The 1/n term in linearly growing recursion coefficients

1. Conventions

Identical spins ½ occupy equivalent sites of an infinite rigid lattice in a strong field. In the rotating frame the secular dipolar Hamiltonian is

H = ħ Σ(j<k) bⱼₖ [2 Iⱼᶻ Iₖᶻ − (2/3) Iⱼ·Iₖ],
bⱼₖ = (3/4)(μ₀/4π) γₛ² ħ (1 − 3cos²θⱼₖ)/rⱼₖ³.   (1)

Here γₛ is the gyromagnetic ratio, rⱼₖ the distance of a pair and θⱼₖ its angle to the field. At high temperature the free induction decay (FID) is G(t) = Tr[Iˣ(t) Iˣ]/Tr[(Iˣ)²], with Iˣ the total transverse spin. The line shape in angular frequency and the Laplace transform are

f(ω) = (1/2π) ∫ G(t) exp(iωt) dt over all t,
g(s) = ∫ G(t) exp(−st) dt over t > 0.

Let L = [H, ·]/ħ. The Lanczos recursion, started from O₀ ∝ Iˣ with the trace inner product, gives orthonormal operators with LOₙ = vₙOₙ₋₁ + vₙ₊₁Oₙ₊₁. Set v₀ = 0 and take all other vₙ positive. Writing O₀(t) = Σ iⁿ φₙ(t) Oₙ gives the chain

dφₙ/dt = vₙφₙ₋₁ − vₙ₊₁φₙ₊₁,   (2)

with φ₀ = G, φ₀(0) = 1 and φₙ(0) = 0 for n ≥ 1.

The moment M₂ₘ = ∫ ω²ᵐ f dω is a sum over walks of 2m steps on n ≥ 0 that start and end at 0. Each step between n − 1 and n carries a factor vₙ. In particular

M₂ = v₁²,   K ≡ M₄/M₂² = 1 + v₂²/v₁².   (3)

2. The assumption and where it enters

The assumption examined is that the solvable law

vₙ² = α² n(n + η − 1),   α > 0, η > 0,   (4)

holds at every n.

It enters when the chain is closed. Try φₙ = cₙ tanhⁿ(αt) sech^η(αt). Differentiation gives

dφₙ/dt = αcₙ [n tanhⁿ⁻¹(αt) − (n + η) tanhⁿ⁺¹(αt)] sech^η(αt).

Comparison with (2) requires vₙcₙ₋₁ = αn cₙ and vₙcₙ = α(n + η − 1) cₙ₋₁. The product of these two conditions is (4). Hence

G(t) = sech^η(αt).   (5)

This function is singular at t = ±iπ/(2α). For t > 0 it expands in the exponentials exp[−α(η + 2m)t], m = 0, 1, 2, … The continued g(s) therefore has real poles s = −α(η + 2m), and the FID does not oscillate.

At large n, (4) reads

vₙ = α [n + (η − 1)/2 − (η − 1)²/(8n) + …].

The slope and the offset are free, but the coefficient of 1/n is locked to the offset. The 1/n term is thus the first term of the expansion that the assumption restricts.

3. What the limit vₙ/n → α fixes by itself

Suppose no more than vₙ/n → α, and take 0 < δ < 1. Every moment is a polynomial in the vₙ² with positive coefficients, so bounds on the vₙ are bounds on the moments.

Upper bound. For large enough η, vₙ² ≤ (1 + δ)²α² n(n + η − 1) at all n. By (5), the Taylor series of G then has a radius of convergence of at least π/[2α(1 + δ)].

Lower bound. Choose p so that vₚ₊ₘ ≥ (1 − δ)αm for all m ≥ 1. Keep the walks that climb straight to p, stay at n ≥ p, and descend straight to 0. They show that M₂ₘ₊₂ₚ is at least v₁²…vₚ² times the 2m-th moment of sech[(1 − δ)αt]. A fixed shift of the index leaves a radius of convergence unchanged, so the radius is at most π/[2α(1 − δ)].

As δ is arbitrary, the radius is π/(2α). The series

G(iτ) = Σ M₂ₘ τ²ᵐ/(2m)! = ∫ f(ω) cosh(ωτ) dω

has positive coefficients. By Pringsheim's theorem G is singular at t = ±iπ/(2α). The integral converges for |τ| < π/(2α), which makes G analytic in that strip, and it diverges for |τ| > π/(2α). In this integrated sense the wings fall as exp[−π|ω|/(2α)], with or without (4).

The poles of g are not fixed by the limit. The Laplace transform of (2) gives

g(s) = 1/[s + v₁² g₁(s)],

where g₁ belongs to the chain with coefficients v₂, v₃, … A pole s₀ ≠ 0 satisfies v₁² g₁(s₀) = −s₀. Changing v₁ alone destroys this equality and leaves α untouched. So the long-time FID is not fixed by the limit alone.

4. The dipolar lattice violates the assumption

Equations (3) and (4) give K = 3 + 2/η, which exceeds 3.

Label one spin 0 and let k and l run over the others. Define

S₂ = Σ b₀ₖ²,   S₄ = Σ b₀ₖ⁴,   T = Σ(k≠l) b₀ₖ² b₀ₗ bₖₗ.

Van Vleck's moment formulas for equivalent spins ½ with the Hamiltonian (1) are

M₂ = S₂,
M₄ = 3S₂² − 2S₄ − (1/3) Σ(k≠l) b₀ₖ² (b₀ₗ − bₖₗ)²
  = (7S₂² − 4S₄ + 2T)/3.   (6)

The first form of M₄ subtracts sums of squares from 3S₂², so K < 3. No positive η reproduces both M₂ and M₄ of such a lattice.

5. Releasing the 1/n term

Start from zero offset, η = 1, where vₙ = αn and G = sech(αt). Replace (4) by

vₙ² = α²n² [1 + ε/(4n² − 1)],   ε > −3.   (7)

Then vₙ = αn + αε/(8n) + O(1/n³). The slope and the offset are unchanged, and ε sets the 1/n term. The denominator 4n² − 1 fixes all higher terms; this choice is a premise of what follows.

To solve the chain, put x = 2αt, D = d/dx, q = √(1 − ε) and κₙ = √(n² − q²/4). For ε > 1, q is imaginary. The κₙ with n ≥ 1 are real and positive throughout ε > −3. Define the operators

Aₙ = n coth x − D,   Bₙ = D + (n + 1) coth x.

Multiplying out, with D coth x = 1 − coth²x, gives

Bₙ₊₁Aₙ = Aₙ₋₁Bₙ + 2n + 1.   (8)

Define a sequence of functions by

u₀ = 2 sinh(qx/2)/(q sinh x),   κₙ₊₁uₙ₊₁ = Aₙuₙ.   (9)

Claim: for n ≥ 1,

Bₙuₙ = κₙuₙ₋₁.   (10)

For n = 1 the claim is −D²u₀ − 2 coth x Du₀ = κ₁²u₀, which follows by differentiating u₀. If it holds at n, then Aₙ₋₁Bₙuₙ = κₙ²uₙ. Since κₙ₊₁² = κₙ² + 2n + 1, identity (8) gives Bₙ₊₁Aₙuₙ = κₙ₊₁²uₙ. This is the claim at n + 1.

Solve (9) and (10) for Duₙ and add them with weights n + 1 and n. The coth x terms cancel:

(2n + 1) Duₙ = nκₙuₙ₋₁ − (n + 1)κₙ₊₁uₙ₊₁.

Hence φₙ = √(2n + 1) uₙ obeys (2) with vₙ = 2αnκₙ/√(4n² − 1), which is (7).

The initial values also fit. First, u₀(0) = 1. Next, if uₙ is xⁿ times an even analytic function, the terms in xⁿ⁻¹ cancel in Aₙuₙ, so uₙ₊₁ is xⁿ⁺¹ times such a function. The chain and its initial values fix all derivatives of φ₀ at t = 0, and G is analytic along the real axis by Section 3. Therefore

G(t) = 2 sinh(qαt)/[q sinh(2αt)].   (11)

At ε = 0 this is sech(αt).

6. The first correction and the poles

Expand (11) at fixed α and t, using q = 1 − ε/2 + O(ε²):

G(t) = sech(αt) [1 − (ε/2)(αt coth αt − 1)] + O(ε²).   (12)

At large αt the bracket becomes 1 + ε/2 − εαt/2. The term proportional to t signals a shift of the decay rate.

To locate the poles, insert 1/sinh(2αt) = 2 Σ exp[−(4m + 2)αt] in (11) and transform term by term:

g(s) = Σ(m≥0) 4α/{[s + (4m + 2)α]² − q²α²}.   (13)

This series continues g to the whole plane, with poles at s = −α(4m + 2 ± q). There are three regimes.

For −3 < ε < 1 the pole nearest the imaginary axis is real, and the long-time decay rate is

γ = α[2 − √(1 − ε)] = α[1 + ε/2 + O(ε²)].   (14)

At ε = 1 the poles that started at −α and −3α merge at −2α, and G = 2αt/sinh(2αt). This branch point limits the power series of γ to |ε| ≤ 1.

For ε > 1 the nearest poles are the pair s = −γ ± iΩ, with

γ = 2α,   Ω = α√(ε − 1).   (15)

Equation (11) then reads

G(t) = (4α/Ω) exp(−γt) cos(Ωt − π/2)/[1 − exp(−4αt)].   (16)

The numerator is the contribution of the nearest pair. It has the form exp(−γt) cos(Ωt + φ) with φ = −π/2. The remaining poles supply the fraction exp(−4αt) of G. Since Ω vanishes for ε < 1, no finite order in ε produces the oscillation.

7. The correction to the wings

In the complex t plane, (11) has poles at t = iπm/(2α), m = ±1, ±2, …, with residues i(−1)ᵐ sin(mπq/2)/(αq). For large positive ω, close the Fourier integral in the upper half plane:

f(ω) = (1/αq) Σ(m≥1) (−1)ᵐ⁺¹ sin(mπq/2) exp[−mπω/(2α)].

The series is geometric. Because G decays exponentially, f is analytic on the real axis, and the sum extends to all real ω:

f(ω) = W/{2α [cosh(πω/2α) + cos(πq/2)]},   W = sin(πq/2)/q.   (17)

The wings are f → (W/α) exp[−π|ω|/(2α)]. The exponent is independent of ε, in agreement with Section 3. The correction sits in the amplitude. Euler's product for the sine turns it into

W = Π(n≥1) vₙ²/(α²n²) = 1 + ε/2 + O(ε²).   (18)

Each coefficient thus multiplies the wings by the square of its ratio to αn.

For ε > 1 put y = π|ω|/(2α) and y₀ = πΩ/(2α). Then W = (α/Ω) sinh y₀, and (17) factorises:

f = (W/α) exp(−y)/{[1 + exp(y₀ − y)][1 + exp(−y₀ − y)]}.   (19)

The exponential wing sets in where |ω| exceeds Ω by several times 2α/π.

8. Size of the correction in a model of enriched ²⁹Si

Two moments fix the two parameters of (7). From (3),

M₂ = α²(1 + ε/3),   K = 1 + (4/5)(15 + ε)/(3 + ε).

Inverting, for K > 9/5,

ε = 3(5 − K)/(K − 9/5),   α² = (5/16)(K − 9/5)M₂.   (20)

Here ε falls as K rises and equals 5 at K = 3. By Section 4, every lattice of equivalent spins ½ with K > 9/5 therefore has ε > 5. Within (7), its FID oscillates, with Ω > γ.

The decay rate γ and the frequency Ω from (14) and (15) are plotted in units of α against ε, together with the first-order rate 1 + ε/2. The first-order line follows γ only near ε = 0: at ε = 1 the poles merge, γ stops at 2α, and Ω starts to rise from zero. The frequency overtakes the decay rate at ε = 5, where K = 3, and the lattices with K > 9/5 all lie to the right of this crossing.

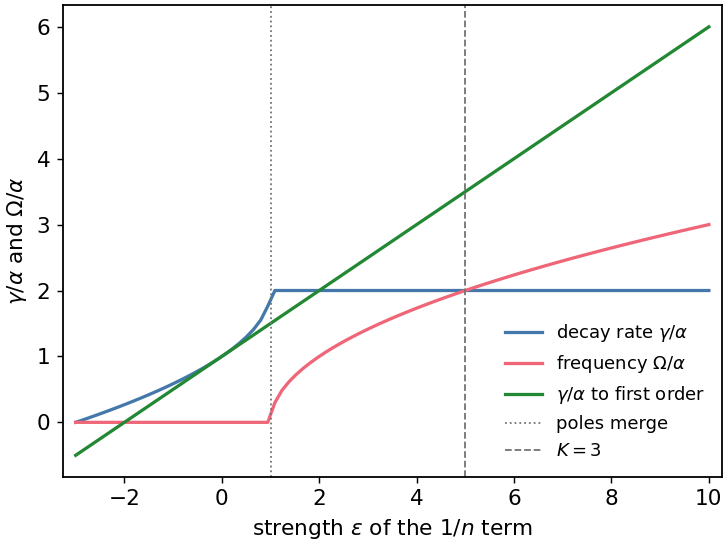

Model fully enriched silicon as a diamond lattice with a spin ½ on every site. Take an assumed cube edge a = 0.54 nm and an assumed |γₛ|/2π = 8.5 MHz/T. Keep the couplings (1) out to an assumed range r ≤ a, which gives each spin 34 partners. Put the field along [110]. The sums in (6) give

√M₂/2π = 612 Hz,
S₄/S₂² = 0.181,   T/S₂² = 0.164,   K = 2.20.

Equation (20) then yields

ε = 21.0,   α = 1.36 ms⁻¹.

The relative correction to vₙ² is 6.98 at n = 1 and 1.40 at n = 2. It is below one tenth from n = 8 on.

Two quantities are set by α and take no correction at fixed α. The singularities lie at t = ±i × 1.15 ms. The wings fall by a factor e for every 138 Hz in ω/2π.

The other quantities change as follows, again at fixed α.

Wing amplitude W: 1 at ε = 0; 11.5 to first order; 125 from (17).

Decay rate γ: 1.36 ms⁻¹ at ε = 0; 15.6 ms⁻¹ to first order; 2.72 ms⁻¹ from (15).

Oscillation frequency Ω/2π: zero at ε = 0 and to first order; 968 Hz from (15).

The first-order term ε/2 is larger than the leading term 1, and ε lies outside the range of convergence of the series for γ. First order underestimates W and overestimates γ, so the closed forms (11) and (17) are needed.

By (16), the first zero of the FID is at π/Ω = 0.517 ms. From there on, the nearest pole pair gives G to within 6.0 %. By (19), the line reaches 90.9 % of its exponential asymptote at |ω| = Ω + (2α/π) ln 10, that is, 1290 Hz from the centre.

If vₙ = αn were imposed at all n and α were read from M₂, the slope would come out too large by the factor √(1 + ε/3) = 2.83. The wings would be too wide, and the singularities too close to the real axis, by that same factor. The FID would decay without oscillation at the rate √M₂ = 3.85 ms⁻¹, which is 1.41 times the rate (15).

These numbers are the model's. They rest on the Hamiltonian (1) at high temperature, on the assumed lattice, γₛ and range, and on (7) as the continuation of the coefficients beyond v₂.